# Kinetic-energy-density stress in a meta-GGA

## Statement

Use Hartree atomic units and a spin-unpolarised periodic cell of volume $\Omega$. The orthonormal orbitals $\psi_i$ are expanded in a fixed set of plane waves without augmentation and have fixed weights $w_i$ (occupation times k-point weight). With $n=\sum_i w_i|\psi_i|^2$, define

$$\tau=\tfrac12\sum_i w_i|\nabla\psi_i|^2,\qquad \tau_{ab}=\sum_i w_i\,\mathrm{Re}\,(\partial_a\psi_i^*\,\partial_b\psi_i).$$

Let $E_{xc}=\int_\Omega f(n,\nabla n,\tau)\,d^3r$ with differentiable $f$, and $f_\tau=\partial f/\partial\tau$. The stress is $\sigma_{ab}=\Omega^{-1}\partial E/\partial\varepsilon_{ab}$ for a symmetric strain $\mathbf r\to(1+\varepsilon)\mathbf r$ of the current cell, so tension is positive. The dependence on $\tau$ contributes

$$\Omega\sigma^\tau_{ab}=-\int_\Omega f_\tau\,(\delta_{ab}\tau+\tau_{ab})\,d^3r,\qquad \Omega\,\mathrm{tr}\,\sigma^\tau=-5\int_\Omega f_\tau\tau\,d^3r. \tag{1}$$

## Proof

Write $\psi_i=\Omega^{-1/2}\sum_{\mathbf G}c_{i\mathbf G}e^{i\mathbf q\cdot\mathbf r}$ with $\mathbf q=\mathbf k+\mathbf G$. Straining at fixed coefficients preserves orthonormality, so where the total energy is stationary, their relaxation contributes nothing at first order.

At fixed fractional coordinates the phases are unchanged, while $\delta\Omega=\Omega\,\mathrm{tr}\,\varepsilon$ and $\delta q_a=-\sum_b\varepsilon_{ab}q_b$. The normalisation and the two gradients therefore give

$$\delta\tau=-\tau\,\mathrm{tr}\,\varepsilon-\sum_{ab}\varepsilon_{ab}\tau_{ab}.$$

Multiplying by $f_\tau$ and integrating yields (1); the trace follows from $\sum_a\tau_{aa}=2\tau$. The variations of $n$, $\nabla n$ and the volume element give the remaining terms, which have the GGA form.

## Question: response to a uniaxial stretch

Model the valence electrons of silicon as a uniform gas, with 32 electrons filling a Fermi sphere in a cubic cell of assumed edge 5.4 Å. At zero density gradient, r²SCAN exchange has the form $f=e_xF(\alpha)$, where

$$e_x=-\tfrac34\left(\tfrac3\pi\right)^{1/3}n^{4/3},\qquad \alpha=\frac{\tau}{\tau_u},\qquad \tau_u=\tfrac3{10}(3\pi^2)^{2/3}n^{5/3}.$$

The model omits correlation and takes $F=1-b(\alpha-1)$ with an assumed slope parameter $b=$ 0.16. How does $\sigma^\tau$ change when the cell is stretched along $z$ by $\lambda=1+\eta$, at fixed transverse edges and occupations?

**Reasoning.** Here $f_\tau=-be_x/\tau_u$ is positive and proportional to $n^{-1/3}$. Before stretching, $\tau_{ab}=\tfrac23\tau_u\delta_{ab}$, so (1) gives the compressive stress $-P_0\delta_{ab}$, with $P_0=-\tfrac53be_x=$ 54.3 GPa at the initial density.

To first order, stretching raises $f_\tau$ by the fraction $\eta/3$ and dilutes every $\tau_{ab}$ by $\eta$. The shortened wave vectors lower $\tau_{zz}$ by a further fraction $2\eta$. Since $\tau=\tfrac12\sum_a\tau_{aa}$, the component $\tau_{zz}$ supplies $1/5$ of $\tau+\tau_{xx}$ and $3/5$ of $\tau+\tau_{zz}$. Hence

$$\Delta\sigma^\tau_{xx}\simeq\left(\tfrac23+\tfrac25\right)P_0\eta=\tfrac{16}{15}P_0\eta,\qquad \Delta\sigma^\tau_{zz}\simeq\left(\tfrac23+\tfrac65\right)P_0\eta=\tfrac{28}{15}P_0\eta. \tag{2}$$

Stretching makes both components less compressive, the longitudinal one $7/4$ times as fast.

**Calculation.** At finite stretch, $f_\tau\propto\lambda^{1/3}$, $\tau_{xx}=\tau_{yy}\propto\lambda^{-1}$ and $\tau_{zz}\propto\lambda^{-3}$. Equation (1) becomes

$$\sigma^\tau_{xx}=-\frac{P_0}{5}\left(4\lambda^{-2/3}+\lambda^{-8/3}\right),\qquad \sigma^\tau_{zz}=-\frac{P_0}{5}\left(2\lambda^{-2/3}+3\lambda^{-8/3}\right). \tag{3}$$

The model's stress changes, in GPa, are:

| $\eta$ | $\Delta\sigma^\tau_{xx}$ from (2) | $\Delta\sigma^\tau_{xx}$ from (3) | $\Delta\sigma^\tau_{zz}$ from (2) | $\Delta\sigma^\tau_{zz}$ from (3) |
|---|---|---|---|---|
| −0.03 | -1.737 | -1.810 | -3.040 | -3.202 |
| −0.01 | -0.579 | -0.587 | -1.013 | -1.031 |
| 0.01 | 0.579 | 0.571 | 1.013 | 0.997 |
| 0.03 | 1.737 | 1.670 | 3.040 | 2.893 |

The signs are as predicted. Both functions in (3) are concave in $\lambda$, so the calculated changes lie below the linear predictions for either sign of $\eta$.

How far from the initial cell do the linear predictions (2) hold? The plot compares them with the stress changes from (3) over a wider range of $\eta$ than the table, at fixed transverse edges and with $P_0=$ 54.3 GPa. The curves follow their tangents closely for strains of a few percent and then fall increasingly below them, further for $\sigma^\tau_{zz}$ than for $\sigma^\tau_{xx}$ and further under compression than under an equal stretch.

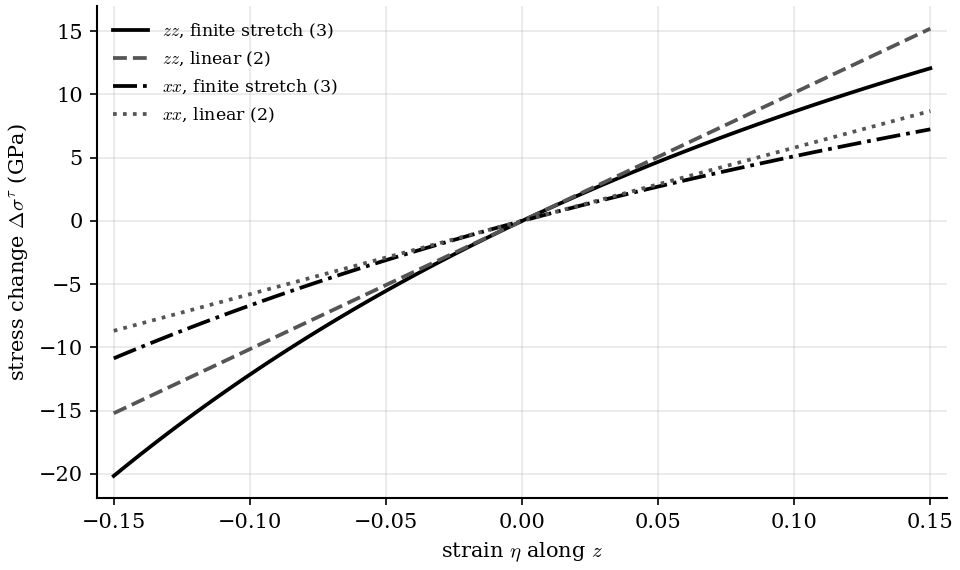

The model's remaining exchange stress, $(f-n\,\partial f/\partial n)\delta_{ab}$, is isotropic. The $\tau$ term thus carries the whole exchange anisotropy,

$$\sigma^\tau_{zz}-\sigma^\tau_{xx}=\tfrac25P_0\left(\lambda^{-2/3}-\lambda^{-8/3}\right),$$

which is 0.425 GPa at $\eta=$ 0.01.